# Vacancy supersaturation at a blocking via bottom: margin comments

> Conserved vacancies drift and diffuse in a semi-infinite Cu line that ends on the Ta bottom of a via. The line starts with the uniform vacancy concentration $C_0$. At the blocking end
>
> $$\frac{C(0,t)}{C_0}=(1+2b^2)(1+\operatorname{erf}b)+\frac{2b}{\sqrt\pi}\,e^{-b^2},\qquad b^2=\frac{v^2t}{4D},\qquad v=\frac{D\,Z^*e\rho j}{kT}.$$
>
> Failure at a fixed ratio $C(0,t)/C_0$ therefore comes at a time $t_f\propto (kT)^2/[D(Z^*e\rho j)^2]$.

The comments below take these lines phrase by phrase and supply the steps between them.

## 1. On "semi-infinite Cu line"

The coordinate $x$ is zero at the Ta/Cu interface and grows into the Cu. The line occupies $x>0$, its cross-section is uniform, and every quantity depends on $x$ and $t$ alone. The temperature $T$, the resistivity $\rho$, the current density $j$ and the vacancy diffusivity $D$ are constant in space and time. Vacancies are dilute, so they do not hinder each other's jumps. Stress gradients exert no force on them in this model. Far from the via the concentration stays at $C_0$.

## 2. On the direction of $v$

Electrons enter the line from the via, so they travel toward $+x$. The net electromigration force on a Cu atom is taken to point along the electron flow, with magnitude

$$F=Z^*e\rho j .$$

Here $e>0$, $j>0$ is the magnitude of the current density, $\rho j$ is the magnitude of the electric field, and $Z^*>0$ denotes the magnitude of the effective charge number. Atoms are pushed toward $+x$. An atom that jumps toward $+x$ fills a vacancy there and leaves one behind, so the vacancy moves toward $-x$. Vacancies thus drift toward the via with speed $v>0$. If the current is reversed, the drift changes sign and the end at $x=0$ loses vacancies; the quoted formula belongs to the first polarity.

## 3. On "$v=DF/kT$"

This relation follows from counting jumps. Let a vacancy jump by a distance $a$ along the line, with the saddle point halfway. The force does work $Fa/2$ on the atom up to the saddle when the atom jumps along the force, and $-Fa/2$ when it jumps against it. With $f=\dfrac{Fa/2}{kT}$ and a jump rate $\Gamma$ per direction at zero force, the vacancy jumps toward the via at the rate $\Gamma e^{f}$ and away from it at the rate $\Gamma e^{-f}$.

For independent jumps the mean displacement grows at the rate $v$ and the variance at the rate $2D$:

$$v=a\Gamma(e^{f}-e^{-f}),\qquad 2D=a^2\Gamma(e^{f}+e^{-f}).$$

The ratio is

$$\frac vD=\frac2a\tanh f .$$

For $f\to0$, $\tanh f/f\to1$ and $v/D\to 2f/a=F/kT$, which is the quoted relation.

The error can be bounded. For $f>0$ one has $\tanh f<f$, so the derivative of $\tanh f$, which is $1-\tanh^2f$, exceeds $1-f^2$. Integration from zero gives $\tanh f>f-f^3/3$. The linear relation therefore overstates $v/D$ by an amount smaller than the fraction $f^2/3$ of $F/kT$. Comment 16 evaluates this bound.

## 4. On "conserved"

No site inside the line creates or destroys vacancies. Counting the flux $J$ as positive toward $+x$,

$$J=-D\frac{\partial C}{\partial x}-vC,\qquad \frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}.$$

The drift term is negative because the drift points toward $-x$. Since $D$ and $v$ are constant,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+v\frac{\partial C}{\partial x}.$$

## 5. On "blocking"

The Ta passes neither Cu atoms nor vacancies, and the interface is taken to be neither a source nor a sink of vacancies. The total flux therefore vanishes at the wall:

$$D\frac{\partial C}{\partial x}+vC=0\quad\text{at }x=0,\ t>0 .$$

The gradient at the wall is $-vC/D$, not zero. The condition $\partial C/\partial x=0$ would leave $J=-vC$ there, and vacancies would drift out through the Ta.

## 6. On "starts with the uniform concentration"

The initial state $C=C_0$ has zero gradient and so carries the flux $-vC_0$ everywhere, which conflicts with the wall condition. The two statements do not meet: the initial state holds for $x>0$ at $t=0$, and the wall condition holds at $x=0$ for $t>0$. The conflict at the corner shows up as an infinite initial rate of rise at the wall, derived in comment 12.

## 7. On the variable $b$

Set

$$u=\frac C{C_0},\qquad y=\frac{vx}{2D},\qquad \theta=\frac{v^2t}{4D}=b^2 .$$

Then $\partial_tC=C_0(v^2/4D)\,u_\theta$, $D\,\partial_x^2C=C_0(v^2/4D)\,u_{yy}$ and $v\,\partial_xC=C_0(v^2/2D)\,u_y$. Division by $C_0v^2/4D$ gives

$$u_\theta=u_{yy}+2u_y,\qquad \frac{u_y}{2}+u=0\ \text{at }y=0,\qquad u=1\ \text{at }\theta=0 .$$

No parameter is left. The wall value is thus a function of $\theta$ alone, and a fixed ratio corresponds to a fixed $\theta$. The proportionality $t_f\propto D/v^2$ is established at this point, before the equation is solved. The solution supplies the factor in front.

## 8. On the transform

Let $\bar u(y,p)=\int_0^\infty e^{-p\theta}u\,d\theta$ with $p>0$. Integration by parts turns $u_\theta$ into $p\bar u-1$, where the 1 is the initial value. Hence

$$\bar u''+2\bar u'-p\bar u=-1,\qquad \bar u'+2\bar u=0\ \text{at }y=0 ,$$

with primes for derivatives in $y$. A particular solution is $1/p$, the transform of the undisturbed line. A term $e^{-my}$ solves the homogeneous equation if

$$m(m-2)=p,\qquad m=1\pm\sqrt{1+p}.$$

The lower sign makes $m$ negative, and its term would grow without bound along the line. Since $\bar u\to1/p$ far from the via, the upper sign remains:

$$\bar u=\frac1p+A\,e^{-my},\qquad m=1+\sqrt{1+p}.$$

## 9. On the amplitude

The wall condition reads $(2-m)A+2/p=0$, so

$$A=\frac{2}{p(m-2)}=\frac{2}{p\left(\sqrt{1+p}-1\right)} .$$

Multiplying numerator and denominator by $\sqrt{1+p}+1$ turns the bracket into $p$:

$$A=\frac{2\left(1+\sqrt{1+p}\right)}{p^2}.$$

At the wall, therefore,

$$\bar u(0,p)=\frac1p+\frac2{p^2}+\frac{2\sqrt{1+p}}{p^2}.$$

The first two terms are the transforms of $1$ and $2\theta$. The third needs the next comment.

## 10. On the way back to time

Write the square root as $(1+p)/\sqrt{1+p}$:

$$\frac{\sqrt{1+p}}{p^2}=\frac{1}{p\sqrt{1+p}}+\frac{1}{p^2\sqrt{1+p}} .$$

The function $e^{-\theta}/\sqrt{\pi\theta}$ has the transform $1/\sqrt{1+p}$, by the integral for $\Gamma(1/2)=\sqrt\pi$. Each division by $p$ stands for an integration from $0$ to $\theta$. The first integration, with $s=q^2$, gives

$$\int_0^\theta\frac{e^{-s}}{\sqrt{\pi s}}\,ds=\frac2{\sqrt\pi}\int_0^{b}e^{-q^2}dq=\operatorname{erf}b .$$

The second is done by parts:

$$\int_0^\theta\operatorname{erf}\sqrt s\,ds=b^2\operatorname{erf}b-\frac1{\sqrt\pi}\int_0^\theta\sqrt s\,e^{-s}ds .$$

A further integration by parts yields

$$\int_0^\theta\sqrt s\,e^{-s}ds=-b\,e^{-b^2}+\frac{\sqrt\pi}2\operatorname{erf}b ,$$

and so

$$\int_0^\theta\operatorname{erf}\sqrt s\,ds=\left(b^2-\tfrac12\right)\operatorname{erf}b+\frac b{\sqrt\pi}e^{-b^2}.$$

Adding the two integrals and doubling gives $(1+2b^2)\operatorname{erf}b+(2b/\sqrt\pi)e^{-b^2}$. With the terms $1+2b^2$ from comment 9,

$$\frac{C(0,t)}{C_0}=(1+2b^2)(1+\operatorname{erf}b)+\frac{2b}{\sqrt\pi}e^{-b^2}.$$

A continuous function is fixed by its Laplace transform (Lerch's theorem), so this is the wall value sought.

## 11. On where the extra vacancies come from

Let $N=\int_0^\infty(C-C_0)\,dx$ be the excess per unit cross-section. Far from the via the flux is $-vC_0$; at the wall it is zero. Conservation then demands $dN/dt=vC_0$, hence $N=vC_0t$.

The solution can be held against this. The transform of $\int_0^\infty(u-1)\,dy$ is $A/m=2/[p\,m(m-2)]$. The equation for $m$ says $m(m-2)=p$, so the transform is $2/p^2$ and the integral equals $2\theta$. Since $dx=(2D/v)\,dy$,

$$N=C_0\,\frac{2D}{v}\cdot\frac{2v^2t}{4D}=vC_0t .$$

The amplitude and the decay constant together pass the count.

## 12. On early and late times

For small $b$, $\operatorname{erf}b=2b/\sqrt\pi$ to first order. The two parts of the formula contribute equally, and

$$\frac{C(0,t)}{C_0}=1+\frac{4b}{\sqrt\pi}+O(b^2)=1+2v\sqrt{\frac{t}{\pi D}}+O(t).$$

The rise starts as $\sqrt t$, with the infinite initial slope announced in comment 6.

For later times, substitute $\operatorname{erf}b=1-\operatorname{erfc}b$:

$$\frac{C(0,t)}{C_0}=2+4b^2-g(b),\qquad g(b)=(1+2b^2)\operatorname{erfc}b-\frac{2b}{\sqrt\pi}e^{-b^2}.$$

Differentiation gives

$$g'=4b\operatorname{erfc}b-\frac4{\sqrt\pi}e^{-b^2},\qquad g''=4\operatorname{erfc}b>0 .$$

Both $g$ and $g'$ tend to zero for $b\to\infty$, because $\operatorname{erfc}b\le e^{-b^2}$ for $b\ge0$ and the Gaussian outweighs any power. A derivative $g'$ that increases toward zero is negative. A function $g$ that decreases toward zero is positive. With $g(0)=1$ it follows that $0<g<1$ for $b>0$, and

$$1+4b^2<\frac{C(0,t)}{C_0}<2+4b^2 .$$

The ratio grows without limit, and at late times it approaches the upper line, $2+v^2t/D$.

The full curve starts on the lower bound and crosses the strip to the upper one, from which it is only 0.057 away at $b^2=1$. The wall ratio is plotted against the scaled time $b^2=v^2t/(4D)$, so no other parameter has to be fixed. The early law $1+4b/\sqrt\pi$ follows the steep start, then falls behind and leaves the strip through the lower bound.

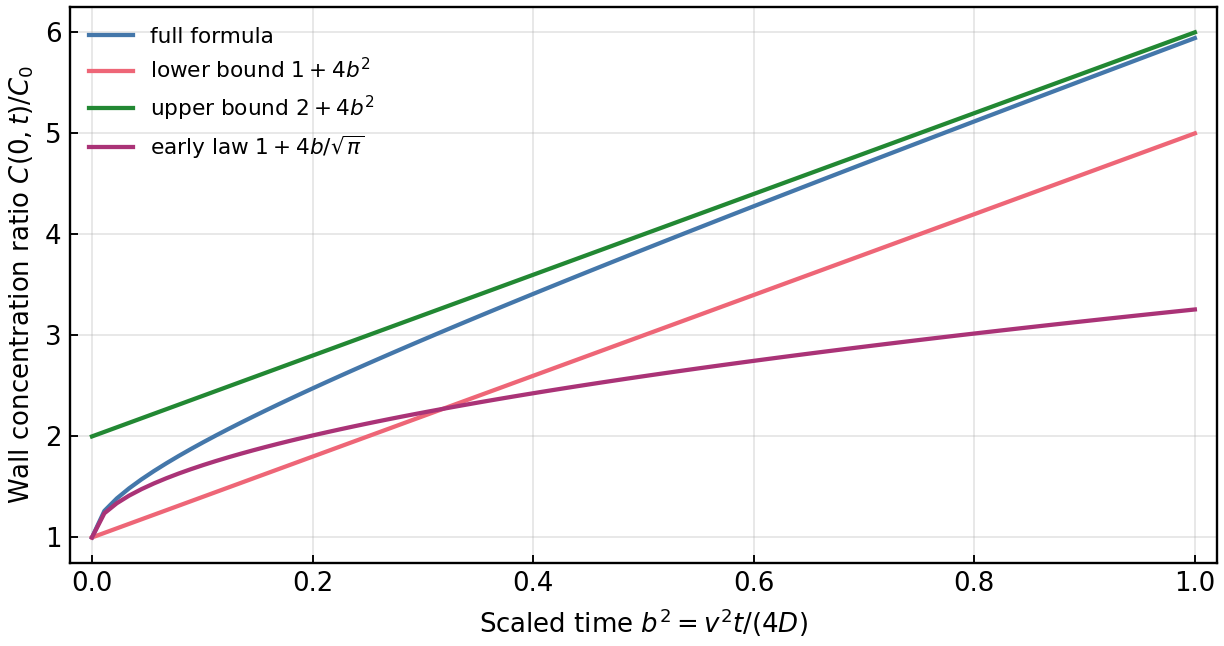

## 13. On "failure at a fixed ratio"

Let failure be defined by $C(0,t_f)/C_0=r$ with $r>1$. The derivative of the ratio with respect to $b$ is $8b-g'$, which is positive. The ratio therefore rises steadily from 1 and meets $r$ once, at a value $b_f(r)$. Solving $b_f^2=v^2t_f/(4D)$ for the time and inserting $v=DF/kT$,

$$t_f=\frac{4b_f^2D}{v^2}=4b_f^2(r)\,\frac{(kT)^2}{D\,(Z^*e\rho j)^2} .$$

One power of $D$ remains in the denominator, since $v^2$ carries $D^2$ and the numerator carries $D$. The bounds of comment 12 enclose the prefactor without any root finding:

$$r-2<4b_f^2<r-1 .$$

## 14. On the exponent of $j$

At fixed $T$, $D$, $\rho$, $Z^*$ and $r$, the slope of $\ln t_f$ against $\ln j$ is $-2$. The two powers have separate origins. By comment 11 the number of vacancies delivered is $vC_0t$, which holds one power of $j$. The other lies in the depth over which they spread. Define this depth as

$$W=\frac{N}{C(0,t)-C_0}=\frac Dv\,\frac{4b^2}{1+4b^2-g(b)} .$$

Because $g<1$ for $b>0$, $W$ is smaller than $D/v$, and it tends to $D/v$ at late times. A larger current thus brings vacancies faster and also packs them into a thinner layer.

At early times the depth is instead $vt/[2v\sqrt{t/(\pi D)}]=\tfrac12\sqrt{\pi Dt}$, free of $j$. The excess ratio is then proportional to $j\sqrt t$, and a fixed ratio again requires $t\propto j^{-2}$.

## 15. On the temperature hidden in $t_f$

Let $D=D_0e^{-E_m/kT}$ with a constant migration energy $E_m$, and keep $\rho$, $Z^*$, $j$ and $r$ fixed. With $\beta=1/kT$,

$$\ln t_f=\text{const}-2\ln\beta+E_m\beta,\qquad \frac{d\ln t_f}{d\beta}=E_m-\frac{2}{\beta} .$$

A plot of $\ln t_f$ against $1/kT$ has a slope below $E_m$ by $2/\beta$. A plot of $\ln(t_f/T^2)$ has the slope $E_m$.

A fixed ratio differs from a fixed concentration. Suppose failure needs a given $C_f$, while $C_0=C_se^{-E_f/kT}$ with constant $C_s$ and formation energy $E_f$. Then $r=C_f/C_0$ changes with temperature, and so does $b_f$. The bounds of comment 13 give, for $r\gg2$,

$$t_f\simeq\frac{C_f}{C_0D}\,\frac{(kT)^2}{(Z^*e\rho j)^2} .$$

The product $C_0D$ replaces $D$, and the slope of this limiting expression is $E_f+E_m-2/\beta$.

## 16. On the size of the numbers

Take a model Cu line on a Ta via bottom at $T=$ 573 K, carrying $j=$ 2 × 10⁶ A/cm². The remaining parameters are assumed: $Z^*=$ 4, $\rho=$ 30 nΩ m, $D=$ 10⁻¹⁴ m²/s, a jump distance $a=$ 0.25 nm and a failure ratio $r=$ 10. The results belong to this model.

**Force and drift.** The force is $F=Z^*e\rho j=$ 2400 eV/m, and $kT=$ 0.0494 eV. Their quotient sets the length $D/v=kT/F=$ 20.6 µm. The drift speed is $v=$ 0.486 nm/s. The bound of comment 3 is $f^2/3=$ 1.2 × 10⁻¹¹, so the linear drift law is safe to use here.

**Root.** The bounds place $4b_f^2$ between 8.00 and 9.00. Solving the full formula for the ratio 10 gives $b_f=$ 1.415 and $4b_f^2=$ 8.011. At this $b_f$ the first term of the formula is 9.785 and the second is 0.2155.

**Lifetime.** The failure time is

$$t_f=4b_f^2\,\frac{(kT)^2}{DF^2},$$

which comes to 3.39 × 10⁵ s, or 94.2 h.

**Count.** By then the drift has delivered the vacancies that initially filled a length $vt_f=$ 165 µm of line. Their depth is $W=vt_f/(r-1)=$ 18.3 µm, below $D/v$ as comment 14 requires.

**Current.** At twice the current density, with the temperature and all other parameters kept, the model line reaches the same ratio after 23.5 h, a quarter of the former time.